# The lossless beam splitter: amplitude relations and the splitting of number states

## Conventions

Each of two ports carries one bosonic mode. The two modes have the same frequency, temporal envelope and polarisation, and their annihilation operators obey $[a_i,a_j^\dagger]=\delta_{ij}$ and $[a_i,a_j]=0$. The state $|k,l\rangle$ has $k$ photons in mode 1 and $l$ in mode 2. A product of coherent states is

$$|\alpha_1,\alpha_2\rangle_{\rm c}=e^{-(|\alpha_1|^2+|\alpha_2|^2)/2}\,e^{\alpha_1a_1^\dagger+\alpha_2a_2^\dagger}|0,0\rangle .$$

The device is a unitary operator $U$ that takes the input state to the output state. Transmission keeps the port label and reflection changes it. The output operators of the Heisenberg picture are $b_i=U^\dagger a_iU$, and $N_i$ denotes the photon count at output $i$. A lossless linear splitter is a device for which

$$\begin{pmatrix}b_1\\ b_2\end{pmatrix}=S\begin{pmatrix}a_1\\ a_2\end{pmatrix},\qquad S=\begin{pmatrix}t&r'\\ r&t'\end{pmatrix}. \tag{1}$$

Thus $t$ and $r$ belong to light entering port 1, and $t'$ and $r'$ to light entering port 2. Write $T=|t|^2$ and $R=|r|^2$. The overall phase of $U$ is chosen so that the vacuum acquires no phase.

## Statement

**Amplitude relations.** The matrix $S$ is unitary:

$$|t|^2+|r|^2=1,\qquad |t'|^2+|r'|^2=1,\qquad t^*r'+r^*t'=0. \tag{2}$$

The moduli in the third relation give $T|r'|^2=R(1-|r'|^2)$, so $|r'|^2=R$ and $|t'|^2=T$. For $RT\neq0$ its phases give

$$\arg r+\arg r'-\arg t-\arg t'=\pi \pmod{2\pi}. \tag{3}$$

A symmetric splitter is defined by $r'=r$ and $t'=t$. It has $\mathrm{Re}(t^*r)=0$, so $r$ and $t$ are in quadrature.

**Number states.** With $n$ photons in port 1 and vacuum in port 2,

$$U|n,0\rangle=\sum_{k=0}^{n}\binom nk^{1/2}t^k\,r^{\,n-k}\,|k,n-k\rangle . \tag{4}$$

The probability that $k$ photons are transmitted is

$$P(k)=\binom nk T^kR^{\,n-k}, \tag{5}$$

and the moments of the counts are

$$\langle N_1\rangle=nT,\quad \langle N_2\rangle=nR,\quad \mathrm{Var}\,N_1=\mathrm{Var}\,N_2=-\mathrm{Cov}(N_1,N_2)=nRT. \tag{6}$$

Equation (4) is a Schmidt decomposition. For $n\ge1$ and $RT\ne0$ it has $n+1\ge2$ nonzero terms, so the two outputs are entangled.

**Coherent states.** A product of coherent states remains one:

$$U|\alpha_1,\alpha_2\rangle_{\rm c}=|\beta_1,\beta_2\rangle_{\rm c},\qquad \beta_1=t\alpha_1+r'\alpha_2,\quad \beta_2=r\alpha_1+t'\alpha_2 . \tag{7}$$

The two counts are then independent Poisson variables with means and variances $|\beta_1|^2$ and $|\beta_2|^2$.

## First derivation: operator algebra

This route takes the linear map (1) as its premise.

### Commutators

A unitary transformation preserves commutators, so $[b_i,b_j^\dagger]=\delta_{ij}$. Inserting (1) gives

$$[b_i,b_j^\dagger]=\sum_{p,q}S_{ip}S_{jq}^*\,[a_p,a_q^\dagger]=(SS^\dagger)_{ij}.$$

Hence $SS^\dagger=1$. A right inverse of a square matrix is also its left inverse, so $S^\dagger S=1$. The diagonal elements of this last equation are the first two relations of (2), and its $(1,2)$ element is the third.

### Vacuum and creation operators

Each $b_i$ is a combination of annihilation operators, so $a_iU|0,0\rangle=Ub_i|0,0\rangle=0$. The vector $U|0,0\rangle$ is annihilated by both $a_i$ and is therefore the vacuum, with phase factor 1 by convention.

Multiplying (1) by $U$ on the left and $U^\dagger$ on the right gives $a_i=\sum_jS_{ij}\,Ua_jU^\dagger$. Inverting with $S^{-1}=S^\dagger$ and taking the adjoint gives $Ua_j^\dagger U^\dagger=\sum_iS_{ij}a_i^\dagger$, that is,

$$Ua_1^\dagger U^\dagger=ta_1^\dagger+ra_2^\dagger,\qquad Ua_2^\dagger U^\dagger=r'a_1^\dagger+t'a_2^\dagger . \tag{8}$$

Any input written as a power series in creation operators acting on the vacuum is transformed by this substitution.

### Number states

Since $|n,0\rangle=(a_1^\dagger)^n|0,0\rangle/\sqrt{n!}$ and the two creation operators commute, the binomial theorem gives

$$U|n,0\rangle=\frac{(ta_1^\dagger+ra_2^\dagger)^n}{\sqrt{n!}}|0,0\rangle=\frac1{\sqrt{n!}}\sum_{k=0}^n\binom nk t^kr^{\,n-k}\sqrt{k!\,(n-k)!}\;|k,n-k\rangle .$$

The factorials combine to $\binom nk^{1/2}$, which proves (4). The squared moduli of the coefficients are (5).

The moments follow from the operator $N_1=b_1^\dagger b_1$ acting on the input state. By (1) and $|r'|^2=R$,

$$N_1=T\,a_1^\dagger a_1+R\,a_2^\dagger a_2+t^*r'\,a_1^\dagger a_2+t\,r'^*\,a_2^\dagger a_1 .$$

The second and third terms annihilate $|n,0\rangle$, which leaves

$$N_1|n,0\rangle=nT\,|n,0\rangle+t\,r'^*\sqrt n\;|n-1,1\rangle . \tag{9}$$

The two states on the right are orthogonal. The mean is therefore $nT$, and the variance is the squared norm of the second term, $nT|r'|^2=nRT$. Because $S^\dagger S=1$, the sum $N_1+N_2$ equals $a_1^\dagger a_1+a_2^\dagger a_2$, which has the sharp value $n$. The fluctuation of $N_2$ is thus minus that of $N_1$, and the rest of (6) follows.

### Coherent states

The substitution (8) turns the exponent $\alpha_1a_1^\dagger+\alpha_2a_2^\dagger$ into $\beta_1a_1^\dagger+\beta_2a_2^\dagger$, with the $\beta_i$ of (7). Unitarity of $S$ gives $|\beta_1|^2+|\beta_2|^2=|\alpha_1|^2+|\alpha_2|^2$, so the prefactor is the normalisation of the new state. The exponential factorises into one operator for each mode, which proves (7).

## Second derivation: Schrödinger evolution of coupled modes

This route starts from a Hamiltonian and obtains (1) at the end. During the time $0\le\tau\le\tau_f$ the modes evolve under

$$H(\tau)=\hbar\sum_{i,j}h_{ij}(\tau)\,a_i^\dagger a_j , \tag{10}$$

where $h$ is a Hermitian $2\times2$ matrix, bounded and piecewise continuous in $\tau$. The operator $U$ is the propagator over this interval. Since $H|0,0\rangle=0$, the vacuum acquires no phase.

### Equations for the amplitudes

Expand the state as $\sum c_{k,l}(\tau)|k,l\rangle$. With $a|k\rangle=\sqrt k\,|k-1\rangle$ and $a^\dagger|k\rangle=\sqrt{k+1}\,|k+1\rangle$ for each mode, the Schrödinger equation becomes

$$i\dot c_{k,l}=(h_{11}k+h_{22}l)\,c_{k,l}+h_{12}\sqrt{k(l+1)}\;c_{k-1,l+1}+h_{21}\sqrt{(k+1)l}\;c_{k+1,l-1}. \tag{11}$$

The equation connects amplitudes with the same $k+l$. Each total photon number therefore has its own finite linear system, whose solution is uniquely fixed by its initial values.

### One photon

For $k+l=1$ put $u=(c_{1,0},c_{0,1})^{\mathsf T}$. Equation (11) reduces to

$$i\dot u=hu . \tag{12}$$

Its solution is $u(\tau)=S(\tau)u(0)$, where $i\dot S=hS$ and $S(0)=1$. In this route $t,r,r',t'$ are defined as the elements of $S(\tau_f)$, arranged as in (1). Hermiticity of $h$ gives

$$\frac{d}{d\tau}(S^\dagger S)=iS^\dagger h^\dagger S-iS^\dagger hS=0 .$$

Thus $S^\dagger S$ keeps its initial value 1, which proves (2).

For a coupler that is unchanged by exchange of the modes, write $h_{11}=h_{22}=\omega$ and $h_{12}=h_{21}=-g$, both real by Hermiticity. The combinations $u_1\pm u_2$ then decouple and acquire the factors $e^{-i\varphi\pm i\theta}$, with $\varphi=\int_0^{\tau_f}\omega\,d\tau$ and $\theta=\int_0^{\tau_f}g\,d\tau$. Half the sum and half the difference of these factors give

$$t=t'=e^{-i\varphi}\cos\theta,\qquad r=r'=i\,e^{-i\varphi}\sin\theta , \tag{13}$$

which displays the quadrature.

### Any number of photons

Let $u(\tau)$ be any solution of (12), normalised or not, and define

$$f_{k,l}=\frac{u_1^k\,u_2^l}{\sqrt{k!\,l!}} . \tag{14}$$

The product rule and (12) give

$$i\dot f_{k,l}=\frac{k\,u_1^{k-1}u_2^l\,(h_{11}u_1+h_{12}u_2)+l\,u_1^ku_2^{l-1}\,(h_{21}u_1+h_{22}u_2)}{\sqrt{k!\,l!}} .$$

The diagonal elements of $h$ contribute $(h_{11}k+h_{22}l)f_{k,l}$. The coefficient of $h_{12}$ vanishes for $k=0$, and for $k\ge1$ it is

$$k\,\sqrt{\frac{(k-1)!\,(l+1)!}{k!\,l!}}\;f_{k-1,l+1}=\sqrt{k(l+1)}\;f_{k-1,l+1}.$$

In the same way the coefficient of $h_{21}$ is $\sqrt{(k+1)l}\,f_{k+1,l-1}$. Hence $f_{k,l}$ solves (11). It remains a solution when the amplitudes of each total photon number are multiplied by a constant of their own.

### Number states

Choose $u(0)=(1,0)^{\mathsf T}$, and set $c_{k,l}=\sqrt{n!}\,f_{k,l}$ for $k+l=n$ and zero otherwise. At $\tau=0$ this is $|n,0\rangle$. At $\tau_f$ the vector $u$ is $(t,r)^{\mathsf T}$, so by uniqueness the output amplitudes are those of (4), and (5) follows.

The generating function of the distribution is

$$G(z)=\sum_kP(k)z^k=(R+Tz)^n .$$

It gives $\langle k\rangle=G'(1)=nT$ and $\langle k(k-1)\rangle=G''(1)=n(n-1)T^2$. The variance is

$$n(n-1)T^2+nT-n^2T^2=nT(1-T)=nRT .$$

The second output holds $n-k$ photons in every term, which gives the rest of (6).

### Coherent states and the linear map

Choose $u(0)=(\alpha_1,\alpha_2)^{\mathsf T}$ and $c_{k,l}=e^{-(|\alpha_1|^2+|\alpha_2|^2)/2}f_{k,l}$ for all $k$ and $l$. These are initially the amplitudes of $|\alpha_1,\alpha_2\rangle_{\rm c}$. The norm of $u$ is conserved, and (14) is a function of $k$ times a function of $l$. The state is therefore the normalised product $|u_1(\tau),u_2(\tau)\rangle_{\rm c}$ at every time, and at $\tau_f$ this is (7).

Coherent states are eigenstates of the annihilation operators, so (7) implies

$$U^\dagger a_iU\,|\alpha_1,\alpha_2\rangle_{\rm c}=\beta_i\,|\alpha_1,\alpha_2\rangle_{\rm c}=\sum_jS_{ij}a_j\,|\alpha_1,\alpha_2\rangle_{\rm c}.$$

Cancelling the normalisation and comparing powers of $\alpha_1$ and $\alpha_2$ shows that the two operators agree on every number state. This proves (1), with the one-photon matrix as $S$.

## What each route assumes

**Both routes** assume two bosonic modes and no further mode into which light can pass. Both keep port 2 as a quantum mode when it is empty. Dropping $a_2$ from $b_1$ would give $[b_1,b_1^\dagger]=T$ and would remove the term of (9) that carries the variance.

**The first route** assumes that $U$ is unitary and that the outputs are linear in $a_1$ and $a_2$, with no creation operators and no constant term. It uses no description of the interior of the device. It constrains $S$ but leaves open the value of $T$ and, for a symmetric splitter, the sign of the quadrature.

**The second route** assumes the Hermitian, bilinear, number-conserving Hamiltonian (10). Unitarity of $S$ and linearity of the map are conclusions. With $h$ specified, it also fixes $T$ and the phases, as in (13).

**The two sets of premises describe the same devices.** The second route derives (1) from (10). Conversely, a unitary $S$ has orthonormal eigenvectors with eigenvalues $e^{-i\gamma_j}$. The constant Hermitian $h$ with these eigenvectors and eigenvalues $\gamma_j/\tau_f$ generates $S$, and by (8) $S$ determines $U$.

**Quadrature does not follow from losslessness alone; symmetry is sufficient for it.** The first route imposes symmetry on $S$, and the second on $h$ at each instant. Quadrature depends on the phase references of the ports. Multiplying both $a_2$ and $b_2$ by $-i$ turns (13), with $\varphi=0$, into the real form $t=t'=\cos\theta$, $r=-r'=\sin\theta$. Relations (2) and (3) and the distribution (5) still hold in that form.

## Example: a 90:10 fused fibre coupler

Model the coupler as two identical lossless guides, coupled uniformly over a length $L$, at a vacuum wavelength $\lambda$ of 1550 nm. Output 1 is the through port and output 2 the tap, with $T$ = 0.90 and $R$ = 0.10. Assume that the effective index of the even mode exceeds that of the odd mode by $\Delta n_{\rm eff}$ = 0.0001, a parameter of the model.

Each of these modes acquires the factor $e^{2\pi i n_{\rm eff}L/\lambda}$. Their relative phase is the $2\theta$ of (13), so

$$\theta=\frac{\pi\,\Delta n_{\rm eff}L}{\lambda},\qquad R=\sin^2\theta .$$

The smallest positive solution is $\theta$ = 0.322 rad, for which the model coupler has a length of 1.59 mm. With the common phase removed, $t$ = 0.949 and $r/i$ = 0.316.

Send $n$ = 10 photons into port 1, either as a number state or as a coherent state with that mean. The probability of $l$ photons at the tap is $P(n-l)$ in the first case and $e^{-nR}(nR)^l/l!$ in the second.

| Tap count $l$ | Number state | Coherent state |
|---|---|---|
| 0 | 0.349 | 0.368 |
| 1 | 0.387 | 0.368 |
| 2 | 0.194 | 0.184 |
| 3 | 0.0574 | 0.0613 |
| 4 | 0.0112 | 0.0153 |

Both inputs give mean counts of 9.0 at the through port and 1.0 at the tap. For the number state each count has variance 0.90, and their covariance is −0.90. The reduced state of either output has purity $\sum_kP(k)^2$ = 0.313. For the coherent state the variances equal the means, the covariance is zero and each output is pure.

Compared with a coherent state of the same mean, the number state gives a tap count whose variance is smaller by the factor $T$, as the plot of both variances against $R$ shows for $n$ = 10. The two nearly agree for a weak tap such as this coupler, marked at $R$ = 0.10. The coherent-state variance $nR$ rises linearly, whereas the number-state variance $nRT$ peaks at $n/4$ = 2.5 for $R=1/2$ and returns to zero at $R=1$, where every photon reaches the tap.

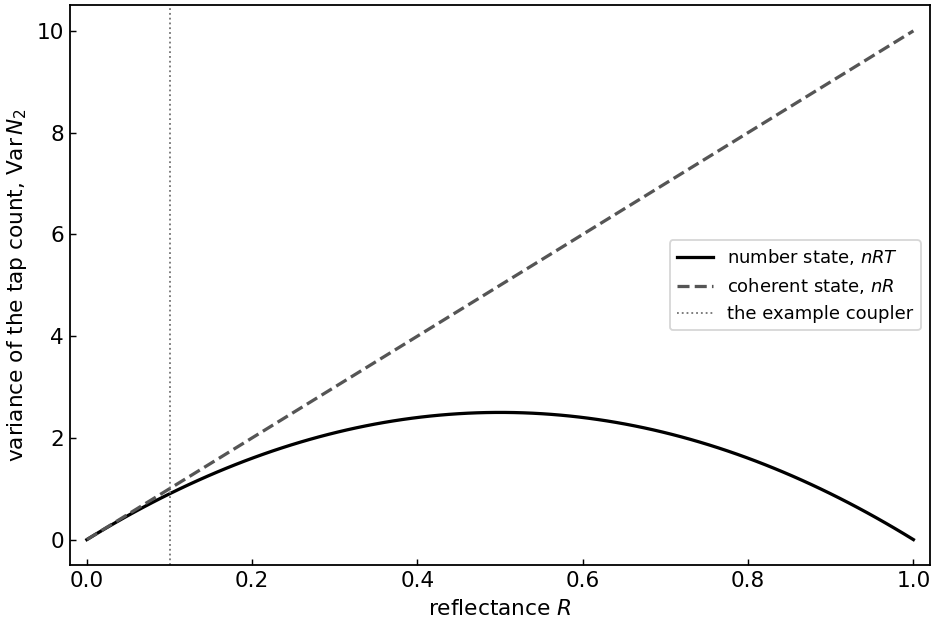

With coherent light in both ports, $\alpha_1=\alpha$ and $\alpha_2=\alpha e^{i\chi}$, equation (7) gives

$$|\beta_1|^2=|\alpha|^2\left(1-2\sqrt{RT}\sin\chi\right),\qquad |\beta_2|^2=|\alpha|^2\left(1+2\sqrt{RT}\sin\chi\right).$$

Each output shows fringes of visibility $2\sqrt{RT}$ = 0.60. By the third relation of (2) the interference terms of the two outputs are equal and opposite, so the fringe patterns are in antiphase and the mean counts add to $2|\alpha|^2$ for every $\chi$.